# The rf SQUID triangle and the quasistatic assumption

**The result under comment.** A superconducting ring of inductance $L$ contains one Josephson junction of critical current $I_c$. In an applied flux $\Phi_x$ its total flux obeys

$$\Phi=\Phi_x-LI_c\sin\frac{2\pi\Phi}{\Phi_0},\qquad \Phi_0=\frac{h}{2e},\tag{1}$$

which makes $\Phi$ multivalued for $\beta_L=2\pi LI_c/\Phi_0>1$. A mutual inductance $M=k\sqrt{LL_T}$ couples the ring to a parallel tank circuit of inductance $L_T$ and quality factor $Q$, driven at its resonant angular frequency $\omega$. For $\Phi_x=\Phi_{dc}+\Phi_{rf}\cos\omega t$, the amplitude of the tank voltage has a plateau at

$$V=\frac{\omega L_T}{M}\left(\Phi_c-|\Phi_{dc}|\right),\qquad |\Phi_{dc}|\le\frac{\Phi_0}{2},\tag{2}$$

where $\Phi_c$ is the applied flux at which the branch through the origin ends. Repeated with period $\Phi_0$, this is a triangle wave of depth $\omega L_T\Phi_0/2M$ and slope $(\omega/k)\sqrt{L_T/L}$.

The assumption to be dropped is that the ring is in static equilibrium at each instant. The other premises are kept: a sinusoidal current–phase relation, no noise, and weak coupling to a sharp resonance, meaning $k\to0$ and $Q\to\infty$ at fixed $k^2Q$. In this limit the coil current is sinusoidal and $V=\omega L_T\Phi_{rf}/M$.

## Beside "multivalued": where the branch ends

Put $\varphi=2\pi\Phi/\Phi_0$, $x=2\pi\Phi_x/\Phi_0$ and $\theta=\omega t$, so that the drive is $x=x_d+a\cos\theta$. Equation (1) becomes

$$f(\varphi)\equiv\varphi+\beta_L\sin\varphi=x.$$

Its solutions are the stationary points of the energy $U=\tfrac12(\varphi-x)^2-\beta_L\cos\varphi$, measured in units of $E_0=\Phi_0^2/4\pi^2L$, and they are stable where $f'>0$. The branch through the origin ends at a fold, where $f'=1+\beta_L\cos\varphi=0$. With $s=\sqrt{\beta_L^2-1}$ the fold lies at

$$\varphi_c=\pi-\arctan s,\qquad x_c=\frac{2\pi\Phi_c}{\Phi_0}=\varphi_c+s.$$

The next branch, centred on $x=2\pi$, extends down to $2\pi-x_c$. The two overlap because $x_c-\pi=s-\arctan s$ is positive. We take $x_c<2\pi$, so that no more than two stable states coexist. Periodicity and reflection symmetry let us restrict the bias to $0\le x_d\le\pi$. The crest of the drive touches the fold at the amplitude

$$a_0=x_c-x_d,$$

and $V=V_0a_0$, with $V_0=\omega L_T\Phi_0/2\pi M$, is Eq. (2).

## Beside "plateau": what the tank measures

At $x=x_c$ the ring falls from $\varphi_c$ to $\varphi_1$, the other root of $f=x_c$. The trough of the drive, $2x_d-x_c$, then reaches or passes the return fold at $2\pi-x_c$, and by symmetry the return jump releases the same energy. One loop therefore costs $AE_0$, with $A=2[U(\varphi_c)-U(\varphi_1)]$ evaluated at $x=x_c$.

Let the tank be fed with a current of amplitude $I_{rf}$, with the drive kept tuned to the resonance of the tank as loaded by the ring, so that the feed current and the tank voltage are in phase at every bias. Let a fraction $\nu$ of the cycles contain a loop. The power balance is

$$\tfrac12I_{rf}V=\frac{V^2}{2Q\omega L_T}+\nu\,\frac{\omega}{2\pi}AE_0 .$$

In terms of the scaled drive $j=2\pi QMI_{rf}/\Phi_0$ it reads

$$j=a+\nu\,\frac{k^2QA}{\pi a}.\tag{3}$$

While $\nu$ rises from 0 to 1, the extra drive pays for more loops and $a$ stays at the jump threshold. A single value of $j$ lies on this plateau at every bias if it exceeds $x_c$ and stays below $a_0+k^2QA/\pi a_0$ for every $a_0$. The last expression is at least $2\sqrt{k^2QA/\pi}$, so such a value exists when

$$k^2Q>\frac{\pi x_c^2}{4A}.\tag{4}$$

The plateau thus measures **the smallest amplitude that makes the ring jump**. The quasistatic assumption enters when this amplitude is identified with $a_0$: a ring that responds instantly jumps as soon as the crest touches the fold, however briefly.

## Beside Eq. (1): the currents that were left out

Give the junction a linear shunt resistance $R$ and a capacitance $C$. Its voltage is $d\Phi/dt$, so the current in Eq. (1) becomes $I_c\sin\varphi+R^{-1}d\Phi/dt+C\,d^2\Phi/dt^2$. With dots for derivatives with respect to $\theta$,

$$\gamma\epsilon^2\ddot\varphi+\epsilon\dot\varphi+f(\varphi)=x_d+a\cos\theta,\qquad \epsilon=\frac{\omega L}{R},\quad \gamma=\frac{R^2C}{L}.\tag{5}$$

Equation (1) is the case $\epsilon=0$. Everything below is an expansion in small $\epsilon$ at fixed $\beta_L>1$, fixed $\gamma$ and fixed bias.

Near a stable static solution $\varphi_s(\theta)$, the first order of Eq. (5) gives

$$\varphi=\varphi_s-\frac{\epsilon\,\dot\varphi_s}{f'(\varphi_s)}.$$

The ring lags by the phase $\epsilon/f'$. This lag diverges at the fold, which is the point that fixes the plateau, so the neighbourhood of the fold needs an expansion of its own.

## Beside "the ring jumps at $\Phi_c$": a race against the receding crest

Write $u=\varphi-\varphi_c$, and let $\delta=a-a_0$ be the amount by which the crest overshoots the fold. Since $\beta_L\sin\varphi_c=s$ and $\beta_L\cos\varphi_c=-1$,

$$g(u)\equiv f(\varphi_c+u)-x_c=u-\sin u-s(1-\cos u),$$

and Eq. (5) takes the form

$$\gamma\epsilon^2\ddot u+\epsilon\dot u+g(u)=\delta-a(1-\cos\theta).\tag{6}$$

Near the crest and the fold, the terms $\epsilon\dot u$, $su^2/2$, $\delta$ and $a\theta^2/2$ balance when $u$ and $\theta$ are of order $\epsilon^{1/2}$ and $\delta$ is of order $\epsilon$. The cubic term of $g$ and the capacitive term are then of order $\epsilon^{3/2}$. At order $\epsilon$ there remains the Riccati equation

$$\epsilon\dot u=\delta-\tfrac12a\theta^2+\tfrac12su^2.\tag{7}$$

For large $|\theta|$ its stable branch is $u\simeq-p|\theta|$ and its unstable branch is $u\simeq+p|\theta|$, where $p=\sqrt{a/s}$. The ring arrives on the stable branch, and a jump is a solution that runs to $u=+\infty$.

The substitution $u=-(2\epsilon/s)\,\dot\psi/\psi$ cancels the quadratic term and leaves

$$-\frac{2\epsilon^2}{s}\ddot\psi+\tfrac12a\theta^2\psi=\delta\,\psi .$$

With $z=\theta/\ell$ and $\ell=(4\epsilon^2/sa)^{1/4}$, this is the harmonic oscillator equation

$$-\frac{d^2\psi}{dz^2}+z^2\psi=\lambda\psi,\qquad\lambda=\frac{\delta}{\epsilon p}.$$

Arrival on the stable branch selects the solution that decays as $z\to-\infty$, and $u$ runs to $+\infty$ at the first zero of $\psi$. By Sturm's oscillation theorem this solution has a zero when $\lambda$ exceeds the lowest eigenvalue, which is 1, and has none otherwise. There are three cases.

- For $\lambda<1$, $\psi$ grows without a zero and $u\to-p\theta$. The ring returns to its branch, even for $0<\lambda<1$, where the applied flux has passed $\Phi_c$.
- For $\lambda=1$, $\psi=e^{-z^2/2}$ and $u=p\theta$. The ring passes from the stable branch to the unstable one at constant speed.
- For $\lambda>1$, $\psi$ has a zero and the ring jumps.

The threshold is therefore $\delta=\epsilon p$. To first order $a$ may be replaced by $a_0$ inside $p$, which gives

$$a_{\rm th}=a_0+\epsilon\sqrt{\frac{a_0}{s}}+O(\epsilon^2).\tag{8}$$

On the threshold trajectory the junction voltage at the crest is $p\omega\Phi_0/2\pi$. The extra flux $\epsilon p\,\Phi_0/2\pi$ is thus $L$ times the current in the shunt at that moment. At threshold $\ell^2=2\delta/a$, so the applied flux stays beyond $\Phi_c$ for a time $2\ell/\omega$.

## Beside "triangles": the corrected pattern

Multiplying Eq. (5) by $\dot\varphi$ and integrating over a closed cycle shows that the ring absorbs the energy $\epsilon E_0\oint\dot\varphi^2d\theta$. Without jumps this is of order $\epsilon$, and with a loop it tends to $AE_0$ as $\epsilon\to0$. The loop still closes: for $x_d<\pi$ the trough passes the return fold by a finite margin, and at $x_d=\pi$ the two thresholds coincide by symmetry. For small $\epsilon$ the step in the loss that produces the plateau therefore survives, and it sits at $a_{\rm th}$. We take the drive $j$ to lie on this plateau. Then $V=V_0a_{\rm th}$, or to first order

$$V=\frac{\omega L_T}{M}\left[\Phi_c-|\Phi_{dc}|+\frac{\omega L}{R}\sqrt{\frac{\Phi_0\left(\Phi_c-|\Phi_{dc}|\right)}{2\pi\sqrt{\beta_L^2-1}}}\;\right].\tag{9}$$

The plateau rises by the fraction

$$\eta=\frac{\epsilon}{\sqrt{sa_0}},$$

which is linear in frequency and independent of $C$. Equation (5) keeps the periodicity and reflection symmetry of Eq. (1), so the corners remain at integer and half-integer multiples of $\Phi_0$.

Differentiating Eq. (9) gives the slope of a flank,

$$\left|\frac{dV}{d\Phi_{dc}}\right|=\frac{\omega}{k}\sqrt{\frac{L_T}{L}}\left(1+\frac{\eta}{2}\right).\tag{10}$$

The flank is steepest at the bottom of the triangle, where $a_0$ is smallest. With $y_1=\sqrt{x_c-\pi}$ and $y_2=\sqrt{x_c}$, the difference between top and bottom is

$$\Delta V=\frac{\omega L_T\Phi_0}{2M}\left[1+\frac{\epsilon\,(y_2-y_1)}{\pi\sqrt s}\right].\tag{11}$$

The flank also bows upward. For $y=\sqrt{a_0}$, its height above the straight line through the corners is $V_0\epsilon\,(y-y_1)(y_2-y)/[\sqrt s\,(y_1+y_2)]$. The maximum, at $y=(y_1+y_2)/2$, is

$$V_{\rm bow}=\frac{V_0\,\epsilon\,(y_2-y_1)^2}{4\sqrt s\,(y_1+y_2)}.\tag{12}$$

A critical current deduced from the plateau height with Eq. (2) comes out too large. Since $dx_c/d\beta_L=s/\beta_L$, the overshoot imitates a relative increase $\delta/s$ of $I_c$, to first order and at known $L$.

## Beside $O(\epsilon^2)$: the next term, and the capacitance

The threshold trajectory follows the stable branch before the crest and the unstable branch after it, so we seek a solution of Eq. (6) that is smooth through $\theta=0$ at each order. At fixed $a$, put $u=u_0+\epsilon u_1+\epsilon^2u_2+\dots$ and $\delta=\epsilon\delta_1+\epsilon^2\delta_2+\dots$. The first three orders are

$$g(u_0)=-a(1-\cos\theta),$$

$$\dot u_0+g'(u_0)\,u_1=\delta_1,$$

$$\gamma\ddot u_0+\dot u_1+\tfrac12g''(u_0)\,u_1^2+g'(u_0)\,u_2=\delta_2 .$$

Because $g'(u_0)$ vanishes at the crest, finite values of $u_1$ and $u_2$ there fix $\delta_1$ and $\delta_2$. With $g=-su^2/2+u^3/6+su^4/24+\dots$, the first equation gives $u_0=p\theta+q\theta^2+r\theta^3+\dots$, where

$$q=\frac{p^2}{6s},\qquad r=\frac{5p^3}{72s^2}+\frac{p(p^2-1)}{24}.$$

Hence $g'(u_0)=-sp\,\theta+p^2\theta^2/3+\dots$. The second equation returns $\delta_1=p$, in agreement with the oscillator argument, and gives $u_1=c_0+c_1\theta+\dots$ with

$$c_0=\frac{p}{3s^2},\qquad c_1=\frac{23p^2}{72s^3}+\frac{p^2-1}{8s}.$$

The third equation, taken at $\theta=0$, yields

$$\delta_2=2\gamma q+c_1-\tfrac12sc_0^2=\frac{p^2-1}{8s}+\frac{19p^2}{72s^3}+\frac{\gamma p^2}{3s}.$$

Finally $p$ depends on $a=a_0+\delta$, so that $p=p_0+\epsilon/2s+\dots$ with $p_0=\sqrt{a_0/s}$. The threshold through second order is

$$a_{\rm th}=a_0+\epsilon p_0+\epsilon^2b,\qquad b=\frac{p_0^2+3}{8s}+\frac{19p_0^2}{72s^3}+\frac{\gamma p_0^2}{3s}.\tag{13}$$

The capacitance first appears here, through $\gamma\epsilon^2=\omega^2LC$, and it raises the threshold. Since $b$ is a linear function of $a_0$, the second order changes the height and slope of a flank and adds nothing to its bow.

## Beside the numbers: a cell driven at 15 GHz

Model a Nb rf SQUID metamaterial cell as one ring coupled to one tank, with $\omega/2\pi$ = 15 GHz. All circuit values are assumed: $L$ = 50 pH, $I_c$ = 20 µA, $R$ = 25 Ω, $C$ = 40 fF, $L_T$ = 1 nH, $k$ = 0.02 and $Q$ = 5000. No measured property of niobium enters, and the results belong to this model.

These values give $\beta_L$ = 3.04, $\Phi_c/\Phi_0$ = 0.760 and $A$ = 14.6. With the drive tuned to the loaded resonance, condition (4) requires $k^2Q$ to exceed 1.23, and the model has 2.0. The voltage scale is $V_0$ = 6.94 mV, and the dynamical parameters are $\epsilon$ = 0.188 and $\gamma$ = 0.50.

| Quantity | $\Phi_{dc}=0$ | $\Phi_{dc}=\Phi_0/4$ | $\Phi_{dc}=\Phi_0/2$ |
|---|---|---|---|
| Quasistatic plateau $V_0a_0$ (mV) | 33.1 | 22.2 | 11.3 |
| First-order rise $V_0\epsilon p_0$ (mV) | 1.69 | 1.38 | 0.987 |
| Relative rise $\eta$ (%) | 5.1 | 6.2 | 8.7 |
| Slope increase $\eta/2$, one-sided at the corners (%) | 2.5 | 3.1 | 4.4 |
| Second-order rise $V_0\epsilon^2b$ (mV) | 0.078 | 0.063 | 0.048 |

In each column the second-order term is less than a tenth of the first-order term. At zero bias the capacitance supplies 30 % of the second-order term.

Compared with the quasistatic plateau of Eq. (2), the first-order plateau of Eq. (9) lies higher along the whole flank, plotted here for $\beta_L$ = 3.04 and $\epsilon$ = 0.188. The gap narrows from 1.69 mV at the top of the triangle, $\Phi_{dc}=0$, to 0.987 mV at its bottom, $\Phi_{dc}=\Phi_0/2$, so the corrected flank is slightly steeper while remaining almost straight. The rest of the pattern follows by reflection about $\Phi_{dc}=0$ and repetition with period $\Phi_0$.

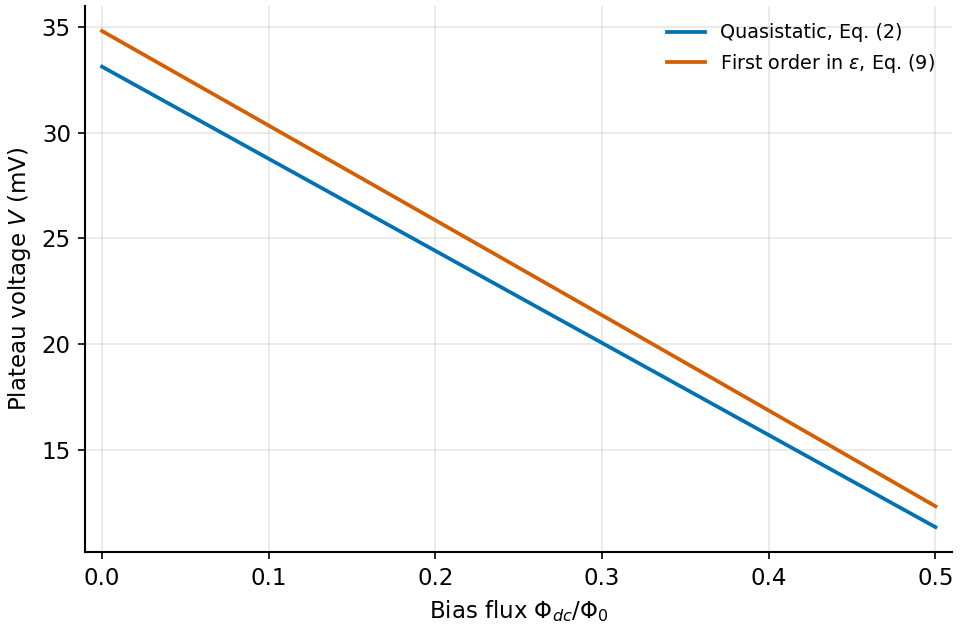

To first order, at zero bias, the crest has to pass $\Phi_c$ by 0.039 $\Phi_0$ before the ring jumps. The applied flux then spends 6.8 ps of each 66.7 ps period beyond the fold. Reading this plateau with Eq. (2) would overestimate $I_c$ by 8.5 %.

By Eq. (11), the depth of the triangle grows from 21.8 mV to 22.5 mV, an increase of 3.2 %. This is smaller than the relative rise of either corner, because the lower corner rises by a larger fraction than the upper one. By Eq. (12), each flank bows above its chord by at most 0.046 mV. The largest relative rise, at $\Phi_{dc}=\Phi_0/2$, is proportional to frequency, so for the same ring it falls to 1 % at 1.7 GHz.